# Why does Sommerfeld's quantisation of a spinless orbit give the Dirac spectrum?

## Question

I want to apply the rules $\oint p_r\,dr=n_rh$ and $\oint p_\varphi\,d\varphi=kh$ to a relativistic point charge without spin in a Coulomb field. How is the radial integral done, and how does one prove that the resulting energies are the bound-state energies of the Dirac equation, which describes spin 1/2? Which Dirac quantum number takes the place of $k$? Does the Klein–Gordon equation give the same levels?

I would also like to know how far the perihelion of such an orbit advances, with numbers for hydrogen-like silver, Ag$^{46+}$.

## Answer

The two sets of energies coincide if $k$ is identified with $|\kappa|=j+\tfrac12$, where $\kappa$ is the Dirac angular quantum number and $j$ the total angular momentum. To prove it, I first solve the classical problem and quantise it, then solve the Dirac equation independently, and compare the two conditions on the energy.

### 1. Premises and notation

1. The nucleus is a point charge fixed at the origin. The potential energy of the electron is $V(r)=-\zeta\hbar c/r$, where $\zeta=Z\alpha$, $Z$ is the nuclear charge number and $\alpha$ the fine-structure constant.
2. A single electron of mass $m$ moves in this potential, without coupling to a radiation field. In the classical calculation it has no spin.
3. The coupling lies in the range $0<\zeta<\sqrt3/2$. The upper limit will fix the behaviour of the Dirac wave function at the origin.
4. The two Sommerfeld rules are postulated for the classical orbit, with integers $k$ and $n_r\ge0$. The sense of rotation is chosen so that the angular momentum $L=p_\varphi$ is positive.

The energy $E$ includes the rest energy. I use the dimensionless variables

$$x=\frac{mc}{\hbar}\,r,\qquad \tau=\frac{mc^2}{\hbar}\,t,\qquad p=\frac{p_r}{mc},\qquad \varepsilon=\frac{E}{mc^2},\qquad k=\frac{L}{\hbar},$$

and the abbreviations

$$\lambda=\sqrt{1-\varepsilon^2},\qquad \gamma=\sqrt{k^2-\zeta^2}.$$

Throughout, $\gamma$ denotes this square root and not the Lorentz factor. Until the quantisation rules are imposed, $k$ and $\varepsilon$ are continuous.

### 2. The classical radial motion

The force is central, so the angular momentum is conserved and the orbit lies in a plane. In polar coordinates the Hamiltonian $\sqrt{m^2c^4+c^2\mathbf p^2}+V$, divided by $mc^2$, is

$$\varepsilon=\sqrt{1+p^2+\frac{k^2}{x^2}}-\frac{\zeta}{x}.\tag{1}$$

It does not depend on time, so $\varepsilon$ is conserved. The square root equals $\varepsilon+\zeta/x$, and Hamilton's equations for the coordinates become

$$\frac{dx}{d\tau}=\frac{p}{\varepsilon+\zeta/x},\qquad \frac{d\varphi}{d\tau}=\frac{k}{x^2\,(\varepsilon+\zeta/x)}.\tag{2}$$

Move $\zeta/x$ to the left of (1), square, and solve for $p^2$:

$$p^2=\left(\varepsilon+\frac{\zeta}{x}\right)^2-1-\frac{k^2}{x^2}=-\lambda^2+\frac{2\varepsilon\zeta}{x}-\frac{\gamma^2}{x^2}.\tag{3}$$

The square of the potential has the same $x$ dependence as the centrifugal term, and it lowers the coefficient of that term from $k^2$ to $\gamma^2$.

A bound orbit that stays away from the nucleus moves between two positive zeros $x_-\le x_+$ of the quadratic $x^2p^2=-\lambda^2x^2+2\varepsilon\zeta x-\gamma^2$. Write these turning points as $x_\pm=a\pm b$. Their sum and product give

$$a=\frac{\varepsilon\zeta}{\lambda^2},\qquad a^2-b^2=\frac{\gamma^2}{\lambda^2}.\tag{4}$$

Four conditions follow. The quadratic is positive between its zeros if $\lambda^2>0$. The product of the zeros is then positive if $\gamma^2>0$, and their sum is positive if $\varepsilon>0$. The zeros are real if $\varepsilon^2\zeta^2-\lambda^2\gamma^2=\varepsilon^2k^2-\gamma^2$ is not negative. Together these read

$$k>\zeta,\qquad \frac{\gamma}{k}\le\varepsilon<1.\tag{5}$$

In this range $\varepsilon+\zeta/x$ is positive, so squaring (1) has introduced no false solution. At $\varepsilon=\gamma/k$ the turning points merge and the orbit is a circle.

On the outward half of the motion, the factorised form of (3) is

$$p=\frac{\lambda}{x}\sqrt{b^2-(x-a)^2}.$$

The substitution $x=a-b\cos\theta$, with $\theta$ running from $0$ to $\pi$, removes the square root:

$$p=\frac{\lambda\,b\sin\theta}{x},\qquad dx=b\sin\theta\,d\theta,\qquad \frac{dx}{p}=\frac{x}{\lambda}\,d\theta.\tag{6}$$

### 3. The radial action

On the inward half both $p$ and $dx$ change sign, so the two halves contribute equally. Since $p_r\,dr=\hbar\,p\,dx$,

$$J_r\equiv\oint p_r\,dr=2\hbar\int_{x_-}^{x_+}p\,dx=2\hbar\lambda\int_0^\pi\frac{b^2\sin^2\theta}{a-b\cos\theta}\,d\theta .$$

Split the numerator as

$$b^2\sin^2\theta=(a-b\cos\theta)(a+b\cos\theta)-(a^2-b^2).$$

The first term cancels the denominator and leaves $a+b\cos\theta$, whose integral is $\pi a$. For the second term, the substitution $v=\tan(\theta/2)$ gives

$$\int_0^\pi\frac{d\theta}{a-b\cos\theta}=\int_0^\infty\frac{2\,dv}{(a-b)+(a+b)v^2}=\frac{\pi}{\sqrt{a^2-b^2}}.\tag{7}$$

Hence $J_r=2\pi\hbar\lambda\,\bigl(a-\sqrt{a^2-b^2}\bigr)$. Inserting (4),

$$J_r=2\pi\hbar\left(\frac{\varepsilon\zeta}{\lambda}-\gamma\right)=2\pi\hbar\left[\frac{Z\alpha\,E}{\sqrt{m^2c^4-E^2}}-\sqrt{k^2-(Z\alpha)^2}\right].\tag{8}$$

### 4. Quantisation

Because $L$ is constant, the angular rule reads $2\pi L=kh$, which makes $k=L/\hbar$ an integer. The condition $k>\zeta$ excludes $k=0$, and premise 3 admits all of $k=1,2,3,\dots$

The radial rule $J_r=n_rh$, applied to (8), gives

$$\frac{\varepsilon\zeta}{\lambda}=n_r+\gamma\equiv N,\qquad n_r=0,1,2,\dots\tag{9}$$

Squaring gives $\varepsilon^2\zeta^2=N^2(1-\varepsilon^2)$, and (5) selects the positive root:

$$\varepsilon=\frac{N}{\sqrt{N^2+\zeta^2}},\qquad \lambda=\frac{\zeta}{\sqrt{N^2+\zeta^2}}.\tag{10}$$

This $\varepsilon$ equals $\gamma/k$ at $N=\gamma$ and increases towards 1 as $N$ grows. Every pair $(n_r,k)$ therefore satisfies (5), and $n_r=0$ is the circular orbit. In ordinary units the levels are

$$\boxed{E=mc^2\left[1+\frac{(Z\alpha)^2}{\left(n_r+\sqrt{k^2-(Z\alpha)^2}\right)^2}\right]^{-1/2}}\tag{11}$$

Define the principal quantum number $n=n_r+k$, so that $k=1,\dots,n$. For small $\zeta$ we have $N=n-\zeta^2/(2k)+O(\zeta^4)$ and $\varepsilon=1-\zeta^2/(2N^2)+3\zeta^4/(8N^4)+O(\zeta^6)$. Substituting the first expansion into the second,

$$\varepsilon=1-\frac{\zeta^2}{2n^2}-\frac{\zeta^4}{2n^4}\left(\frac nk-\frac34\right)+O(\zeta^6).\tag{12}$$

The second term is the Bohr energy. The third depends on $k$ and is the leading term of the fine structure.

### 5. The orbit and its perihelion advance

Dividing the two equations (2) gives $d\varphi/dx=k/(x^2p)$. By (6), (7) and (4), the angle swept from one perihelion to the next is

$$\Phi=2\int_{x_-}^{x_+}\frac{k\,dx}{x^2p}=\frac{2k}{\lambda}\int_0^\pi\frac{d\theta}{a-b\cos\theta}=\frac{2k}{\lambda}\,\frac{\pi\lambda}{\gamma}=\frac{2\pi k}{\gamma}.$$

Since $\gamma<k$, this exceeds a full turn. The perihelion moves forward, in the sense of the orbital motion, by

$$\boxed{\Delta\varphi=2\pi\left(\frac{k}{\gamma}-1\right)}\tag{13}$$

per revolution, where a revolution is counted from perihelion to perihelion. The advance depends on $\zeta/k$ and is independent of the energy. A circle has no perihelion, so for $n_r=0$ I take (13) as the limit for neighbouring orbits of small eccentricity. Expanding $k/\gamma=(1-\zeta^2/k^2)^{-1/2}$ gives $\Delta\varphi=\pi\zeta^2/k^2+O(\zeta^4)$.

For the shape of the orbit put $u=1/x$. Then $k\,du/d\varphi=-p$, and completing the square in (3) gives

$$k^2\left(\frac{du}{d\varphi}\right)^2=\gamma^2\left[\eta^2u_0^2-(u-u_0)^2\right],\qquad u_0=\frac{\varepsilon\zeta}{\gamma^2},\qquad \eta^2=1-\frac{\lambda^2\gamma^2}{\varepsilon^2\zeta^2}.$$

With a perihelion at $\varphi=0$, the solution is

$$\frac1x=u_0\left[1+\eta\cos\frac{\gamma\varphi}{k}\right].$$

This is a precessing ellipse whose radius repeats after the angle $2\pi k/\gamma$, in agreement with (13). By (4) its eccentricity is $\eta=b/a$, and on a quantised orbit (9) gives

$$\eta=\sqrt{1-\frac{\gamma^2}{N^2}},\qquad x_\pm=\frac{N}{\lambda}\,(1\pm\eta).\tag{14}$$

The time $T$ between two perihelia follows from (2) and (6):

$$\frac{mc^2}{\hbar}\,T=2\int_{x_-}^{x_+}\left(\varepsilon+\frac\zeta x\right)\frac{dx}{p}=\frac2\lambda\int_0^\pi(\varepsilon x+\zeta)\,d\theta=\frac{2\pi}{\lambda}(\varepsilon a+\zeta)=\frac{2\pi\zeta}{\lambda^3}.\tag{15}$$

The last step uses $a=\varepsilon\zeta/\lambda^2$ and $\varepsilon^2+\lambda^2=1$.

### 6. The Dirac levels

By a bound state I mean a square-integrable solution with $|\varepsilon|<1$. In the standard representation, with upper and lower two-spinors $\psi_1$ and $\psi_2$, the stationary Dirac equation is

$$\boldsymbol\sigma\cdot\mathbf P\,\psi_2=\left(\varepsilon-1+\frac\zeta x\right)\psi_1,\qquad \boldsymbol\sigma\cdot\mathbf P\,\psi_1=\left(\varepsilon+1+\frac\zeta x\right)\psi_2 .$$

Here $\boldsymbol\sigma$ stands for the Pauli matrices and $\mathbf P=-i\nabla$, with the gradient taken in the scaled coordinates.

**Separation of the angles.** The spinor spherical harmonics $\Omega_{\kappa\mu}$ are labelled by $\kappa=\pm1,\pm2,\dots$ and by the projection $\mu=-j,\dots,j$, where $j=|\kappa|-\tfrac12$. Their orbital quantum number is $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. With $\mathbf l$ the orbital angular momentum operator in units of $\hbar$, my sign conventions are

$$(1+\boldsymbol\sigma\cdot\mathbf l)\,\Omega_{\kappa\mu}=-\kappa\,\Omega_{\kappa\mu},\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\;\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.$$

The Pauli identity $\boldsymbol\sigma\cdot\mathbf P=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_x-\boldsymbol\sigma\cdot\mathbf l/x)$ then gives, for a radial function $G(x)$,

$$\boldsymbol\sigma\cdot\mathbf P\,\frac{G}{x}\,\Omega_{\kappa\mu}=\frac ix\left(G'+\frac{\kappa}{x}G\right)\Omega_{-\kappa\mu}.$$

Insert $\psi_1=(G/x)\,\Omega_{\kappa\mu}$ and $\psi_2=i(F/x)\,\Omega_{-\kappa\mu}$. The angular factors cancel and leave

$$G'=-\frac\kappa xG+\left(1+\varepsilon+\frac\zeta x\right)F,\qquad F'=\frac\kappa xF+\left(1-\varepsilon-\frac\zeta x\right)G .$$

The norm of the state is $\int_0^\infty(|G|^2+|F|^2)\,dx$. For the column $\Psi=(G,F)^{\mathsf T}$ the system reads

$$\Psi'=\left(\frac Ax+B\right)\Psi,\qquad A=\begin{pmatrix}-\kappa&\zeta\\-\zeta&\kappa\end{pmatrix},\qquad B=\begin{pmatrix}0&1+\varepsilon\\1-\varepsilon&0\end{pmatrix}.\tag{16}$$

**The classical momentum inside the Dirac equation.** From here on set $k=|\kappa|$, so that $\gamma^2=\kappa^2-\zeta^2$. Multiplying out the matrices gives three multiples of the unit matrix:

$$A^2=\gamma^2,\qquad B^2=\lambda^2,\qquad AB+BA=-2\varepsilon\zeta .$$

Consequently

$$\left(\frac Ax+B\right)^2=\frac{\gamma^2}{x^2}-\frac{2\varepsilon\zeta}{x}+\lambda^2=-p^2,$$

where $p^2$ is the classical function (3). Differentiating (16) once more therefore gives

$$\Psi''+\left(p^2+\frac{A}{x^2}\right)\Psi=0.\tag{17}$$

**Decoupling.** The constant matrix $A$ has the eigenvalues $+\gamma$ and $-\gamma$, with eigenvectors $(\zeta,\kappa+\gamma)^{\mathsf T}$ and $(\kappa+\gamma,\zeta)^{\mathsf T}$. Their determinant is $-2\gamma(\kappa+\gamma)$, which does not vanish because $0<\gamma<|\kappa|$. We can thus write

$$G=\zeta\,w_++(\kappa+\gamma)\,w_-,\qquad F=(\kappa+\gamma)\,w_++\zeta\,w_-,$$

and $\Psi$ is square-integrable precisely when both $w_+$ and $w_-$ are. Using $(\kappa+\gamma)^2-\zeta^2=2\gamma(\kappa+\gamma)$ and $(\kappa+\gamma)^2+\zeta^2=2\kappa(\kappa+\gamma)$, the system (16) becomes

$$w_+'-\left(\frac\gamma x-\frac{\varepsilon\zeta}{\gamma}\right)w_+=\left(1-\frac{\varepsilon\kappa}{\gamma}\right)w_-,\tag{18}$$

$$w_-'+\left(\frac\gamma x-\frac{\varepsilon\zeta}{\gamma}\right)w_-=\left(1+\frac{\varepsilon\kappa}{\gamma}\right)w_+.\tag{19}$$

In (17) the matrix $A$ is replaced by its eigenvalue, so the coefficient of $-1/x^2$ is $\gamma(\gamma\mp1)$ for $w_\pm$. Both functions obey an equation of the form

$$w''+\left[-\lambda^2+\frac{2\varepsilon\zeta}{x}-\frac{s(s+1)}{x^2}\right]w=0,\tag{20}$$

with $s=\gamma-1$ for $w_+$ and $s=\gamma$ for $w_-$. Premise 3 gives $\gamma^2\ge1-\zeta^2>\tfrac14$, so $s>-\tfrac12$ in both cases.

**The eigenvalue condition of (20).** Near the origin the solutions behave as $x^{s+1}$ or $x^{-s}$. Take the first kind and write $w=x^{s+1}e^{-\lambda x}f(x)$. Then

$$xf''+(2s+2-2\lambda x)f'+2\left[\varepsilon\zeta-\lambda(s+1)\right]f=0,$$

and the coefficients of the power series $f=\sum_q c_qx^q$ satisfy

$$c_{q+1}=\frac{2\left[\lambda(q+s+1)-\varepsilon\zeta\right]}{(q+1)(q+2s+2)}\,c_q .$$

This is Kummer's confluent hypergeometric series in the variable $2\lambda x$. If it does not terminate, it grows at large $x$ as $e^{2\lambda x}$ times a power of $x$, and $w$ is not square-integrable. If it terminates, $w$ decays exponentially. Termination at degree $\nu$ requires

$$\frac{\varepsilon\zeta}{\lambda}=\nu+s+1,\qquad \nu=0,1,2,\dots\tag{21}$$

It remains to find which of these solutions satisfy the first-order system. There are two cases.

**Case 1: $w_-$ does not vanish identically.** The behaviour $x^{-\gamma}$ is not square-integrable at the origin, because $\gamma>\tfrac12$. So (21) applies with $s=\gamma$ and gives $\varepsilon\zeta/\lambda=(\nu+1)+\gamma$. This is (9) with $n_r=\nu+1\ge1$.

For these energies (10) gives $\varepsilon>\gamma/k$, so the factor $1+\varepsilon\kappa/\gamma$ is nonzero for either sign of $\kappa$. Equation (19) then determines $w_+$, which behaves as $x^\gamma$ at the origin and decays exponentially. Substituting this $w_+$ into (18) returns (20) for $w_-$, so (18) holds as well. Each $n_r\ge1$ thus gives one radial solution for $\kappa=-k$ and one for $\kappa=+k$.

**Case 2: $w_-$ vanishes identically.** Equation (18) gives $w_+\propto x^\gamma e^{-\varepsilon\zeta x/\gamma}$, which is square-integrable if $\varepsilon>0$. Equation (19) demands $1+\varepsilon\kappa/\gamma=0$. Together these require $\kappa=-k$ and $\varepsilon=\gamma/k$. Then $\lambda=\zeta/k$ and $\varepsilon\zeta/\lambda=\gamma$, which is (9) with $n_r=0$.

The two cases exhaust the bound states, so the Dirac spectrum is

$$\boxed{\frac{\varepsilon\zeta}{\lambda}=n_r+\sqrt{\kappa^2-\zeta^2},\qquad n_r=\begin{cases}0,1,2,\dots&\kappa<0\\1,2,3,\dots&\kappa>0\end{cases}}\tag{22}$$

This is the Sommerfeld condition (9) with $k=|\kappa|$. **Under premises 1–4, the Dirac bound-state energies and the Sommerfeld energies (11) are the same set of numbers.**

Each noncircular Sommerfeld orbit corresponds to two Dirac multiplets, $\kappa=\pm k$, whose upper components have $l=k$ and $l=k-1$. Each circular orbit corresponds to the single multiplet $\kappa=-k$. A multiplet contains $2j+1=2k$ states, so the shell $n$ contains $\sum_{k=1}^{n-1}4k+2n=2n^2$ Dirac states.

### 7. Why the conditions agree, and why Klein–Gordon differs

Write the wave condition (21) as

$$\frac{\varepsilon\zeta}{\lambda}=\left(\nu+\tfrac12\right)+\left(s+\tfrac12\right).$$

Compared with (9), it has the half-integer $\nu+\tfrac12$ in place of $n_r$, and $s+\tfrac12$ in place of $\gamma$. In the Dirac problem the matrix term $A/x^2$ of (17) makes $s+\tfrac12=\gamma\mp\tfrac12$ for $w_\pm$. This shift by one half stands outside the square root $\gamma$, so it combines with the half in $\nu+\tfrac12$ to give 0 or 1. What remains is an integer plus $\gamma$, as in Sommerfeld's rule.

For a spinless wave the stationary Klein–Gordon equation is

$$\left(\varepsilon+\frac\zeta x\right)^2\psi=(1-\nabla^2)\,\psi .$$

With $\psi$ equal to $w(x)/x$ times a spherical harmonic of order $l$, it reduces to (20) with $s(s+1)=l(l+1)-\zeta^2$, that is, $(s+\tfrac12)^2=(l+\tfrac12)^2-\zeta^2$. For this comparison I take $\zeta<\tfrac12$, so that $s$ is real for every $l$. I choose the positive root for $s+\tfrac12$ and impose the less singular behaviour $x^{s+1}$ at the origin. Then (21) gives

$$\frac{\varepsilon\zeta}{\lambda}=\nu+\tfrac12+\sqrt{\left(l+\tfrac12\right)^2-\zeta^2}.\tag{23}$$

Here one of the halves stands inside the square root. The Klein–Gordon levels are (11) with $n_r\to\nu+\tfrac12$ and $k\to l+\tfrac12$, and $n=\nu+l+1$.

The expansion (12) shows that the spectra differ at order $\zeta^4$. For $n=2$ the Sommerfeld–Dirac values $k=1,2$ are split by $mc^2\zeta^4/32$ at this order. The Klein–Gordon values $k=\tfrac12,\tfrac32$ are split by $8/3$ times that amount.

### 8. Fine structure as integrated precession

Treat $k$ in (10) as continuous at fixed $n$, so that $N=n-k+\gamma$. Then

$$\frac{\partial N}{\partial k}=\frac k\gamma-1=\frac{\Delta\varphi}{2\pi},\qquad \frac{d\varepsilon}{dN}=\frac{\zeta^2}{(N^2+\zeta^2)^{3/2}}=\frac{\lambda^3}{\zeta}=\frac{2\pi\hbar}{mc^2\,T},$$

by (13) and (15). Define the mean angular velocity of the perihelion as $\omega_{\rm p}=\Delta\varphi/T$. The chain rule gives $\partial E/\partial k=\hbar\omega_{\rm p}$, and integration between neighbouring integers gives

$$E(n,k+1)-E(n,k)=\hbar\int_k^{k+1}\omega_{\rm p}(n,k')\,dk'.\tag{24}$$

A Dirac fine-structure interval is therefore $\hbar$ times the classical precession rate, averaged over the angular momenta between the two levels. Since $\omega_{\rm p}>0$, the energy within a shell rises with $j$.

### 9. Numbers for Ag$^{46+}$

The ion has one electron and $Z$ = 47, so $\zeta$ = 0.3430. This is below $\tfrac12$, which satisfies both premise 3 and the condition for (23). The following values belong to the model of premises 1 and 2, with a fixed point nucleus and no radiation field. Equations (11), (13) and (14) give, for the shells $n=1$ and $n=2$:

| $(n_r,k)$ | Dirac levels | $\gamma$ | $mc^2-E$ (eV) | $\eta$ | $\Delta\varphi$ (degrees) |
|---|---|---|---|---|---|
| (0, 1) | $1s_{1/2}$ | 0.9393 | 30995.0 | 0 | 23.2 (limit) |
| (1, 1) | $2s_{1/2}$, $2p_{1/2}$ | 0.9393 | 7808.4 | 0.875 | 23.2 |
| (0, 2) | $2p_{3/2}$ | 1.970 | 7569.8 | 0 | 5.41 (limit) |

The noncircular orbit $(1,1)$ runs between a perihelion distance of 0.538 pm and an aphelion distance of 8.06 pm, with a radial period $T$ = 5.26 × 10⁻¹⁹ s. In each period its perihelion advances by

**$\Delta\varphi$ = 0.406 rad, or 23.2°.**

The lowest-order expression $\pi\zeta^2/k^2$ gives the smaller value 21.2°. The direction of the perihelion completes a full turn in $2\pi/\Delta\varphi$ = 15.5 radial periods.

Within the shell $n=2$, the quantity $\hbar\omega_{\rm p}$ is 508 eV at $k=1$ and 113 eV at $k=2$. Its integral (24) between these two orbits is 239 eV. The Klein–Gordon condition (23) gives the larger interval 792 eV between $l=0$ and $l=1$. The Dirac condition (22) gives $E(2p_{3/2})-E(2p_{1/2})$ = 239 eV, equal to the integrated precession of the spinless classical orbit.

The energy rises steeply at small $k$ and then flattens, its slope being $\hbar\omega_{\rm p}$; the plot shows (11) and its expansion (12) for $Z$ = 47 and $n=2$, with $k$ treated as continuous. The Dirac levels lie on the exact curve at $k=1$ and $2$. The Klein–Gordon levels lie on the same curve at $k=\tfrac12$ and $\tfrac32$, and their interval is larger because the orbit precesses faster in that range.

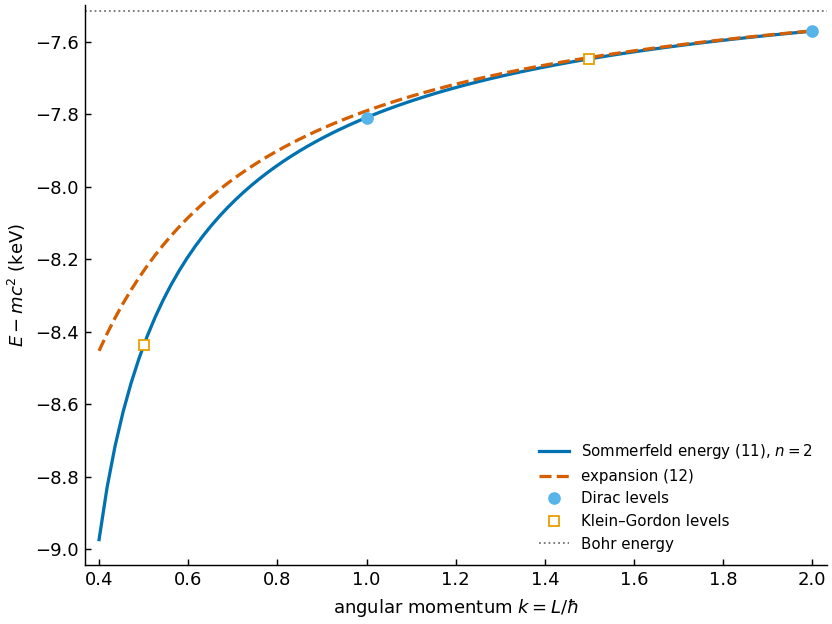

